PEARL VORTEX IN A THIN SUPERCONDUCTING FILM

1. Statement

Premises. A flat, unbounded, isotropic film of thickness d lies at z = 0 in vacuum. It obeys the local London equation with penetration depth λ, and d ≪ λ, so the film is treated as a current sheet. Each vortex carries one flux quantum Φ0 = h/(2e) along +z, and its core is a point except where a core radius ξ is named. No external field or transport current is applied. Units are SI.

Fourier convention. f(q) = ∫ f(r) exp(−iq·r) d²r, and the inverse carries d²q/(2π)². The symbol q without direction is the magnitude of q.

Lengths. Two lengths are kept apart by name:

ℓ = λ²/d (sheet length)
Λ = 2λ²/d = 2ℓ (Pearl length)

Results. The normal field of one vortex in the film plane is

(1) b(q) = Φ0/(1 + qΛ).

Two vortices at distance r repel with the energy

(2) U(r) = (Φ0²/(2μ0Λ)) [H0(r/Λ) − Y0(r/Λ)],

where H0 is the Struve function and Y0 the Bessel function of the second kind. With Euler's constant γ, the limits are

(3) r ≪ Λ: U → (Φ0²/(πμ0Λ)) [ln(2Λ/r) − γ], with leading logarithm ln(Λ/r)
(4) r ≫ Λ: U → Φ0²/(πμ0r).

If the disc r < ξ is left out of the energy integral and ξ ≪ Λ, one vortex has the self-energy

(5) E1 = (Φ0²/(2πμ0Λ)) [ln(2Λ/ξ) − γ].

In terms of the sheet length the same results read b(q) = Φ0/(1 + 2qℓ) and U(r) = (Φ0²/(4μ0ℓ)) [H0(r/(2ℓ)) − Y0(r/(2ℓ))]. Either length may be used, provided that its own formulas go with it.

Setting. A niobium film of thickness 20 nm is scanned by a SQUID. The film is treated as a model with an assumed penetration depth λ = 150 nm and an assumed core radius ξ = 10 nm. The numbers below are therefore the model's, not niobium's. Here d/λ = 0.133, ℓ = 1125 nm and Λ = 2250 nm.

2. Wrong attempt

THIS ATTEMPT IS WRONG. It mixes the two lengths and ends in a wrong energy.

(W1) Integrating the London current over the thickness gives the sheet current K = (S − A)/(μ0ℓ), with ℓ = λ²/d. Here A is the vector potential and S the phase term, whose circulation about the vortex is Φ0.

(W2) The field on both sides of the sheet decays as exp(−q|z|), so Ampère's law gives 2qA = μ0K.

(W3) The Pearl length is λ²/d. Eliminating K therefore gives A = S/(1 + qℓ) and b(q) = Φ0/(1 + qℓ).

(W4) The sheet current follows from W2 as K = 2qA/μ0, with A taken from W3.

(W5) The interaction energy is U_w(r) = (Φ0²/(2μ0ℓ)) [H0(r/ℓ) − Y0(r/ℓ)].

For two vortices 1000 nm apart in the model film, W5 gives U_w = 4.93 eV. This is the wrong answer.

3. Symptom

Multiply W1 by μ0ℓ and integrate it round a circle of radius r centred on the vortex. The result is the fluxoid condition

(6) μ0ℓ ∮ K·dl + (flux through the circle) = ∮ S·dl = Φ0, for every r > 0.

The attempt must satisfy this condition, since it starts from W1. Define

(7) C(x) = ∫₀^∞ e^(−s) s/√(s² + x²) ds.

Section 5, step 7, shows that the current and field of the attempt contribute as follows, with x = r/ℓ:

current term: 2Φ0 C(x)
flux term: Φ0 [1 − C(x)]
sum: Φ0 [1 + C(x)]

The sum depends on the radius. Since C tends to 1 for x → 0, a small circle appears to hold two flux quanta although one vortex was put in. In the model film the sum is 1.96 Φ0 on a circle of radius 50 nm and 1.57 Φ0 on a circle of radius 1000 nm. Condition (6) demands Φ0 on both.

The leading far limit of the interaction energy does not reveal the slip. For r ≫ Λ the energy W5 tends to Φ0²/(πμ0r), which is also limit (4), because the film length cancels there. A check of the energy has to be made at distances where the length still enters.

4. Faulty line

The faulty line is W3. Lines W1 and W2 are right, and together they give

2qℓA = S − A, hence A = S/(1 + 2qℓ).

The factor 2 comes from the two half-spaces: the field decays both above and below the sheet, and each side contributes qA to the jump. The form 1 + qΛ has already absorbed this factor into Λ = 2λ²/d. Line W3 takes that form and fills it with λ²/d, so the factor is lost. Lines W4 and W5 then carry the error on without adding another.

5. Mended derivation

Step 1: the sheet law. The London current density is j = (S − A)/(μ0λ²), where S = (Φ0/2π)∇θ and the sense of the phase θ is chosen so that S circulates positively about +z. For a vortex at the origin, S has the azimuthal component Φ0/(2πr). Thus div S = 0 and curl S = Φ0 δ²(r) ẑ. Because d ≪ λ, the current is taken as uniform across the thickness, and K = jd gives

(8) μ0ℓK = S − A.

Step 2: the field outside. Choose div A = 0 with A parallel to the film. Ampère's law becomes −∇²A = μ0K δ(z). After the Fourier transform in the plane, the solution that decays away from the film is A(q,z) = A(q) exp(−q|z|). Its slope jumps by −2qA(q) at z = 0, so

(9) 2qA(q) = μ0K(q).

Step 3: elimination. Insert (9) into (8):

(10) A(q) = S(q)/(1 + 2qℓ) = S(q)/(1 + qΛ).

The z component of the curl turns S(q) into Φ0 and A(q) into b(q). This proves (1). At height z the field carries the further factor exp(−q|z|).

Step 4: the stream function. Since div K = 0, write K = ∇g × ẑ, so that K has the azimuthal component −dg/dr. From curl S = Φ0 δ²(r) ẑ and div S = 0 follows S(q) = iΦ0 (q × ẑ)/q². Equations (9) and (10) then give g(q) = 2Φ0/[μ0q(1 + qΛ)]. The angular part of the inverse transform produces the Bessel function J0:

(11) g(r) = (Φ0/(πμ0)) ∫₀^∞ J0(qr)/(1 + qΛ) dq.

Step 5: the energy. The London energy is the field energy plus the kinetic energy of the sheet. The field energy equals ½∫A·K d²r, because the surface term at infinity vanishes. The kinetic energy is ½μ0ℓ∫K² d²r, which by (8) equals ½∫K·(S − A) d²r. The terms with A cancel in the sum:

(12) E = ½ ∫ K·S d²r.

For two vortices, K = K1 + K2 and S = S1 + S2. Integration by parts gives ∫K1·S2 d²r = ∫g1 ẑ·curl S2 d²r = Φ0 g(r), and the other cross term has the same value. Half their sum is the interaction energy:

(13) U(r) = Φ0 g(r).

For one vortex with the disc r < ξ left out, (12) becomes

(14) E1 = ½ ∫_ξ^∞ (−dg/dr) (Φ0/(2πr)) 2πr dr = ½Φ0 g(ξ).

Step 6: the integral. Put x = r/Λ and t = qΛ. Then g(r) = (Φ0/(πμ0Λ)) F(x), with F(x) = ∫₀^∞ J0(xt)/(1 + t) dt. Write 1/(1 + t) = ∫₀^∞ e^(−s(1+t)) ds and use the Laplace transform ∫₀^∞ e^(−st) J0(xt) dt = 1/√(s² + x²). A factor e^(−ηt) with η > 0 permits the exchange of the integrals, and η → 0 is taken afterwards. The result is

(15) F(x) = ∫₀^∞ e^(−s)/√(s² + x²) ds = ∫₀^∞ e^(−s) asinh(s/x) ds,

where the second form follows by parts.

Near limit. As x → 0, asinh(s/x) − ln(2s/x) tends to zero under an integrable bound. With ∫₀^∞ e^(−s) ln s ds = −γ, this gives F(x) → ln(2/x) − γ. Inserted in (13) and (14), it proves (3) and (5).

Far limit. The substitution s = xu gives F(x) = ∫₀^∞ e^(−xu)/√(1 + u²) du. Since 1 − u²/2 ≤ 1/√(1 + u²) ≤ 1, the integral obeys 1/x − 1/x³ ≤ F(x) ≤ 1/x. This proves (4).

Closed form. Differentiating the u form and integrating by parts gives F′ = 1 − x∫₀^∞ e^(−xu) √(1 + u²) du, while F″ + F equals that last integral without the factor x. Hence F″ + F′/x + F = 1/x. The function (π/2)(H0 − Y0) satisfies the same equation, by Struve's and Bessel's equations of order zero. It also has the same near limit, ln(2/x) − γ. The difference of the two functions solves Bessel's equation and vanishes at x → 0. A combination of J0 and Y0 can do so if both coefficients are zero, and in no other case. Therefore

(16) F(x) = (π/2) [H0(x) − Y0(x)],

and U = Φ0g becomes (2).

Step 7: flux and fluxoid. Let a circular loop of radius a lie at height z, centred over the vortex. Integrating the field over its area gives the flux

(17) Φ(a,z) = Φ0 a ∫₀^∞ J1(qa) e^(−qz)/(1 + qΛ) dq.

The representation of 1/(1 + t) used in step 6 turns this into

(18) Φ(a,z) = Φ0 ∫₀^∞ e^(−s) [1 − Z/√(Z² + a²)] ds, with Z = z + sΛ.

For z = 0 and a = r, this is Φ0[1 − C(x)] with x = r/Λ. The current term of (6) is

μ0ℓ · 2πr · (−dg/dr) = (2ℓ/Λ) Φ0 ∫₀^∞ e^(−s) x²/(s² + x²)^(3/2) ds = (2ℓ/Λ) Φ0 C(x),

where the last equality follows by parts, because x²/(s² + x²)^(3/2) is the derivative of s/√(s² + x²) with respect to s. For Λ = 2ℓ the prefactor is 1, and current and flux add to Φ0 at every radius. If Λ is replaced by ℓ, the prefactor is 2 and the sum is the faulty Φ0[1 + C(r/ℓ)] of section 3.

6. Size of the error

Bounds. By (13), the ratio of wrong to right energy is U_w/U = 2F(2x)/F(x), with x = r/Λ. F decreases with x, so the ratio is below 2. The product xF(x) = ∫₀^∞ e^(−w)/√(1 + w²/x²) dw increases with x, so the ratio is above 1. Hence U < U_w < 2U at every distance. The ratio tends to 2 for r → 0 and to 1 for r → ∞.

The distance r between the two vortices is varied in the plot of U and U_w, with the model film held at d = 20 nm and λ = 150 nm. The two energies are clearly apart at distances below Λ, whereas far beyond Λ both merge with the common limit Φ0²/(πμ0r), which no longer contains the film length.

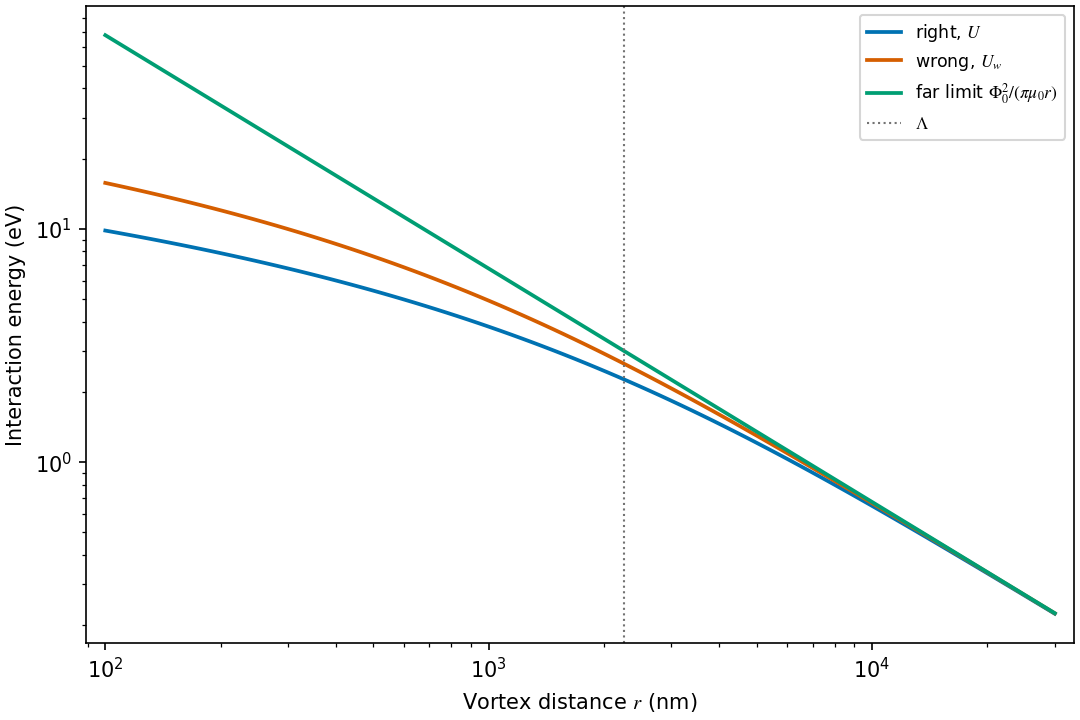

Interaction in the model film, at a distance of 1000 nm:

right: U = 3.81 eV
wrong: U_w = 4.93 eV
excess: 29.3 %

Self-energy in the model film, from (14) with the assumed core radius:

right: E1 = 8.32 eV
wrong: 14.6 eV
excess: 75.1 %

SQUID signal. Take a thin pickup loop of radius 1000 nm at height 1000 nm, centred over the vortex, and let the loop leave the vortex field unchanged. Equation (18) gives:

right: Φ = 0.0939 Φ0
wrong: Φ_w = 0.137 Φ0
excess: 46.1 %

The sign of this error holds for every such loop with z ≥ 0. The bracket in (18) falls as Z grows, so the shorter length ℓ in place of Λ raises the flux.

Penetration depth read from an image. Suppose that a fit of Φ0 exp(−qz)/(1 + qX) to the scanned field returns the correct length X = Λ. The right conversion is λ = √(Xd/2), which gives back 150 nm. The slip converts by λ = √(Xd) and gives 212 nm. The depth is then too large by the factor √2, and the superfluid density, proportional to 1/λ², comes out at half its value.